\section*{Span-free board strain in a drop impact}

A board strip that bends when its frame is stopped loads the solder joints on its surface. For a bare strip on simple supports, the first-mode peak surface strain is
\begin{equation}
\varepsilon_1=\frac{4\sqrt3}{\pi}\,\frac{V}{c},\qquad c=\sqrt{E/\rho},
\label{eq:main}
\end{equation}
where $V$ is the sudden change of frame velocity, $E$ Young's modulus along the strip and $\rho$ the density. Neither the span $L$ nor the thickness $h$ appears. Below, this result is derived, and then five of the premises behind it are relaxed in turn to find where span and thickness return.

\section*{Model and conventions}

The strip is narrow, uniform and elastic, with a rectangular cross-section. It obeys Euler--Bernoulli bending theory, without shear deformation or rotary inertia. The deflection $w(x,t)$ is measured relative to the frame, positive in the direction of fall. Both ends have zero deflection and zero bending moment. One end can slide along the strip, so no axial tension builds up, and slopes are small compared with 1. Strain means the magnitude at the outer surface.

The frame falls from rest through a height $H$ without air drag and stops without rebound, so
\begin{equation}
V=\sqrt{2gH}.
\end{equation}
During free fall the strip is straight. Just after a sudden stop, all points between the supports still move at $V$ relative to the frame. Gravity after the stop, damping and added mass are at first left out.

\section*{What dimensional analysis fixes}

The bending equation is
\begin{equation}
\frac{\partial^2 w}{\partial t^2}+B^2\frac{\partial^4 w}{\partial x^4}=0,
\qquad B=\frac{ch}{\sqrt{12}}.
\end{equation}
Material and thickness enter through $B$, whose dimension is length squared per time. The peak curvature $\kappa$ can therefore depend on $V$, $B$ and $L$, and dimensional analysis gives
\begin{equation}
\kappa=\frac{V}{B}\,F\!\left(\frac{VL}{B}\right).
\end{equation}
The equation and its boundary conditions are linear, so $\kappa$ is proportional to $V$. Then $F$ must be a constant, and the span drops out. The surface strain is
\begin{equation}
\varepsilon=\frac{h\kappa}{2}=\sqrt3\,F\,\frac{V}{c},
\end{equation}
so the thickness drops out too. What remains is to find the number $F$.

\section*{The first mode}

Write the first-mode part of the deflection as $q(t)\sin(\pi x/L)$. Its angular frequency is
\begin{equation}
\omega_1=\frac{\pi^2B}{L^2}=\frac{\pi^2ch}{\sqrt{12}\,L^2}.
\end{equation}
Projecting the uniform initial velocity on this shape gives
\begin{equation}
\dot q(0)=\frac{2}{L}\int_0^L V\sin\frac{\pi x}{L}\,dx=\frac{4}{\pi}\,V.
\end{equation}
With $q(0)=0$, the peak amplitude is $q_1=(4/\pi)V/\omega_1$. The peak midspan curvature is
\begin{equation}
\kappa_1=\frac{\pi^2}{L^2}\,q_1=\frac{4}{\pi}\,\frac{V}{B}.
\end{equation}
Hence $F=4/\pi$, which gives Eq.~(\ref{eq:main}). A longer strip deflects more, as $L^2$, but the conversion from deflection to curvature falls as $1/L^2$. A thicker strip has less curvature, as $1/h$, but its surface lies farther from the neutral plane.

The higher modes obey the same scaling. For odd $n$, the frequency is $n^2\omega_1$ and the strain amplitude is $\varepsilon_1/n$; even modes are not excited. The sum of these amplitudes diverges, so adding them gives no bound on the total strain. At $t=\pi/(2\omega_1)$, however, every odd mode has $\sin(n^2\pi/2)=1$, and
\begin{equation}
\varepsilon=\varepsilon_1\sum_{n\ \mathrm{odd}}\frac{1}{n}\sin\frac{n\pi x}{L}
=\frac{\pi}{4}\,\varepsilon_1=\sqrt3\,\frac{V}{c},
\qquad 0<x<L.
\end{equation}
At that instant the strain is the same all along the open span. Equation~(\ref{eq:main}) remains the peak of the first-mode part, and the limits below refer to that part.

\section*{Relaxing one premise at a time}

Each factor below multiplies $\varepsilon_1$, with the other premises kept. Unless stated otherwise, a crossover is the point where the leading small and large forms are equal.

\subsection*{Stopping time}

Let the frame stop at constant deceleration $V/\tau$, and define $s=\omega_1\tau$. For $s\le\pi$ the peak occurs at or after the end of the pulse. For $s\ge\pi$ it is reached during the pulse. The factor is
\begin{equation}
R(s)=
\begin{cases}
\dfrac{\sin(s/2)}{s/2}, & s\le\pi,\\
\dfrac{2}{s}, & s\ge\pi.
\end{cases}
\end{equation}
For small $s$, $R=1-s^2/24+O(s^4)$. The leading forms 1 and $2/s$ meet at $s=2$. On the long-pulse branch,
\begin{equation}
\varepsilon=\frac{48}{\pi^3}\,\frac{L^2}{c^2h}\,\frac{V}{\tau}.
\label{eq:long}
\end{equation}
Span and thickness have returned, and the deceleration $V/\tau$ has replaced the velocity change as the load.

\subsection*{Gravity after a sudden stop}

Gravity adds the modal load $(4/\pi)g$. With $\gamma=g/(\omega_1V)$, the motion is
\begin{equation}
\frac{q}{q_1}=\sin\omega_1t+\gamma(1-\cos\omega_1t),
\end{equation}
and its maximum gives the factor
\begin{equation}
G(\gamma)=\gamma+\sqrt{1+\gamma^2}.
\end{equation}
The limits are $1+\gamma+O(\gamma^2)$ and $2\gamma+1/(2\gamma)+O(\gamma^{-3})$, with the crossover at $\gamma=1/2$. For a drop height this means $H=2(g/\omega_1^2)$. Far below it, the strain tends to Eq.~(\ref{eq:long}) with $V/\tau$ replaced by $g$, which is twice the static first-mode strain.

\subsection*{Damping}

Let a viscous force proportional to the velocity relative to the frame give the first mode a damping ratio $\zeta$. For $\zeta<1$, setting $\dot q=0$ gives the first peak at $\omega_1t\sqrt{1-\zeta^2}=\arccos\zeta$, and the factor is
\begin{equation}
D(\zeta)=\exp\!\left(-\frac{\zeta\arccos\zeta}{\sqrt{1-\zeta^2}}\right)
=1-\frac{\pi\zeta}{2}+O(\zeta^2).
\end{equation}
For $\zeta>1$, replace $\arccos\zeta$ by $\operatorname{arcosh}\zeta$ and $1-\zeta^2$ by $\zeta^2-1$. At large $\zeta$,
\begin{equation}
D\simeq\frac{1}{2\zeta}\left[1-\frac{2\ln(2\zeta)-1}{4\zeta^2}\right].
\end{equation}
The crossover is at $\zeta=1/2$. At fixed $\zeta$, damping changes the coefficient and leaves the strain span-free.

\subsection*{Added mass}

Spread a mass $m$ per unit area evenly over the strip without adding stiffness, and let $\mu=m/(\rho h)$. The frequency falls by $\sqrt{1+\mu}$ while the initial velocity is unchanged, so the factor is
\begin{equation}
M(\mu)=\sqrt{1+\mu}.
\end{equation}
For small $\mu$ it is $1+\mu/2$, and for large $\mu$ it is $\sqrt\mu\,[1+1/(2\mu)]$, each to first correction. The crossover is $\mu=1$. In the heavy limit,
\begin{equation}
\varepsilon\to\frac{4\sqrt3}{\pi}\,V\sqrt{\frac{m}{Eh}},
\end{equation}
which depends on thickness but still not on span.

\subsection*{Ends held in the plane}

If neither end can slide, deflection stretches the strip. Keep the first-mode shape alone and take the tension as uniform along the strip. At amplitude $Q$, the stretching strain is $(\pi Q/L)^2/4$, and the ratio of stretching energy to bending energy is $\frac32(Q/h)^2$. With $y=Q/h$ and the linear amplitude ratio
\begin{equation}
p=\frac{q_1}{h}=\frac{2\varepsilon_1L^2}{\pi^2h^2},
\end{equation}
energy conservation reads
\begin{equation}
p^2=y^2+\frac32\,y^4,\qquad
y^2=\frac{\sqrt{1+6p^2}-1}{3}.
\end{equation}
Stretching strain divided by bending strain is $y/2$, so the total-strain factor is
\begin{equation}
T(p)=\frac{y+y^2/2}{p}.
\end{equation}
Its limits are
\begin{equation}
T=1+\frac p2+O(p^2),\qquad
T=\frac1{\sqrt6}+\left(\frac23\right)^{1/4}p^{-1/2}+O(p^{-1}).
\end{equation}
Here the crossover is taken where stretching and bending strains are equal: $y=2$, or $p=2\sqrt7$. Far above it, the strain tends to $(2\sqrt2/\pi)V/c$. This second plateau is also free of span and thickness, with a smaller coefficient.

\section*{Where the crossovers lie in span and thickness}

Since $s\propto h/L^2$, a short or thick strip leaves the plateau because the stop is no longer sudden. The crossover span is
\begin{equation}
L_\tau=\pi\sqrt{\frac{ch\tau}{2\sqrt{12}}}.
\end{equation}
A long or thin strip with a sliding end meets the small-slope premise instead. Its largest first-mode slope is
\begin{equation}
\theta=\frac{\pi q_1}{L}=\frac{2L\varepsilon_1}{\pi h},
\end{equation}
which reaches 1 at $L_\theta=\pi h/(2\varepsilon_1)$. The span-free result therefore requires $L_\tau\ll L\ll L_\theta$. With both ends held, the change to the stretching plateau is centred on
\begin{equation}
L_m=\pi h\sqrt{\frac{\sqrt7}{\varepsilon_1}}.
\end{equation}

\section*{Numbers for a one-metre drop}

Take a model strip with assumed $E=$ 20 GPa, $\rho=$ 2000 kg/m$^3$, $h=$ 1 mm and $L=$ 100 mm. The drop height is 1 m and $g=$ 9.81 m/s$^2$. Then $V=$ 4.43 m/s and $c=$ 3160 m/s, and Eq.~(\ref{eq:main}) gives
\begin{center}
$\varepsilon_1=$ 0.309 \%.
\end{center}
The first-mode frequency $\omega_1/(2\pi)$ is 143 Hz, the amplitude is 6.26 mm and the largest slope is 0.197.

For the relaxed premises, assume a stopping time of 0.5 ms, a damping ratio of 0.02 and an added mass of 1 kg/m$^2$. Each row changes one premise.

\begin{center}
\begin{tabular}{llll}
Premise relaxed & Group & Value & Strain factor\\
\hline
Sudden stop & $s$ & 0.450 & 0.9916\\
No gravity & $\gamma$ & 0.00246 & 1.002\\
No damping & $\zeta$ & 0.02 & 0.9695\\
Bare strip & $\mu$ & 0.500 & 1.225\\
Sliding end & $p$ & 6.26 & 0.7321\\
\end{tabular}
\end{center}

The crossover spans are $L_\tau=$ 47.5 mm, $L_m=$ 91.9 mm and $L_\theta=$ 509 mm. The model span lies between $L_\tau$ and $L_\theta$. It also lies above $L_m$, so if both ends were held, stretching would supply more of the peak strain than bending. The gravity crossover, $\gamma=1/2$, would need a span of 1430 mm. That is beyond $L_\theta$, so at this drop height the small-slope premise is lost first. At the model span, gravity reaches its crossover at a drop height of 24.2 $\mu$m.

A finite stopping time pulls the peak strain below the span-free plateau on short strips, while holding both ends in the plane lowers it on long ones. The curves give the peak strain in the first-mode model against span, with one premise relaxed at a time, for the model material, a thickness of 1 mm and a drop height of 1 m. The stopping time is 0.5 ms for the finite stop and zero for the other two curves.

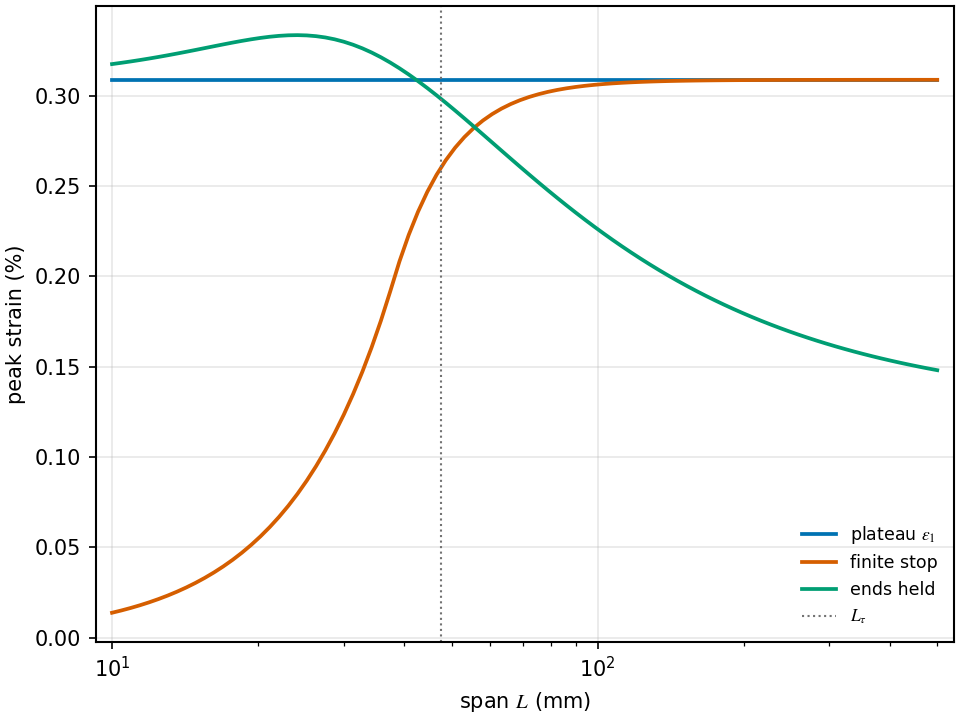

\section*{From board strain to joint offset}

Consider two pads at distances $\pm d/2$ from midspan, and a rigid flat plane tangent to the board surface there. In the first mode, each pad moves relative to this plane by
\begin{equation}
u=\frac{L\varepsilon_1}{\pi}\sin\frac{\pi d}{2L},\qquad
v=q_1\left(1-\cos\frac{\pi d}{2L}\right),
\end{equation}
along and normal to the plane. Their ratio is
\begin{equation}
\frac vu=\frac{2L}{\pi h}\tan\frac{\pi d}{4L}\;\longrightarrow\;\frac12\,\frac{d}{h}
\qquad(d\ll L).
\end{equation}
For an assumed pad distance of 10 mm, $u=$ 15.4 $\mu$m and $v=$ 77.1 $\mu$m. The normal offset is the larger one here. For $d\ll L$ the offsets tend to $u=\varepsilon_1d/2$ and $v=\varepsilon_1(d/2)^2/h$. Both are independent of span, but the normal offset keeps a dependence on thickness even where the surface strain has none.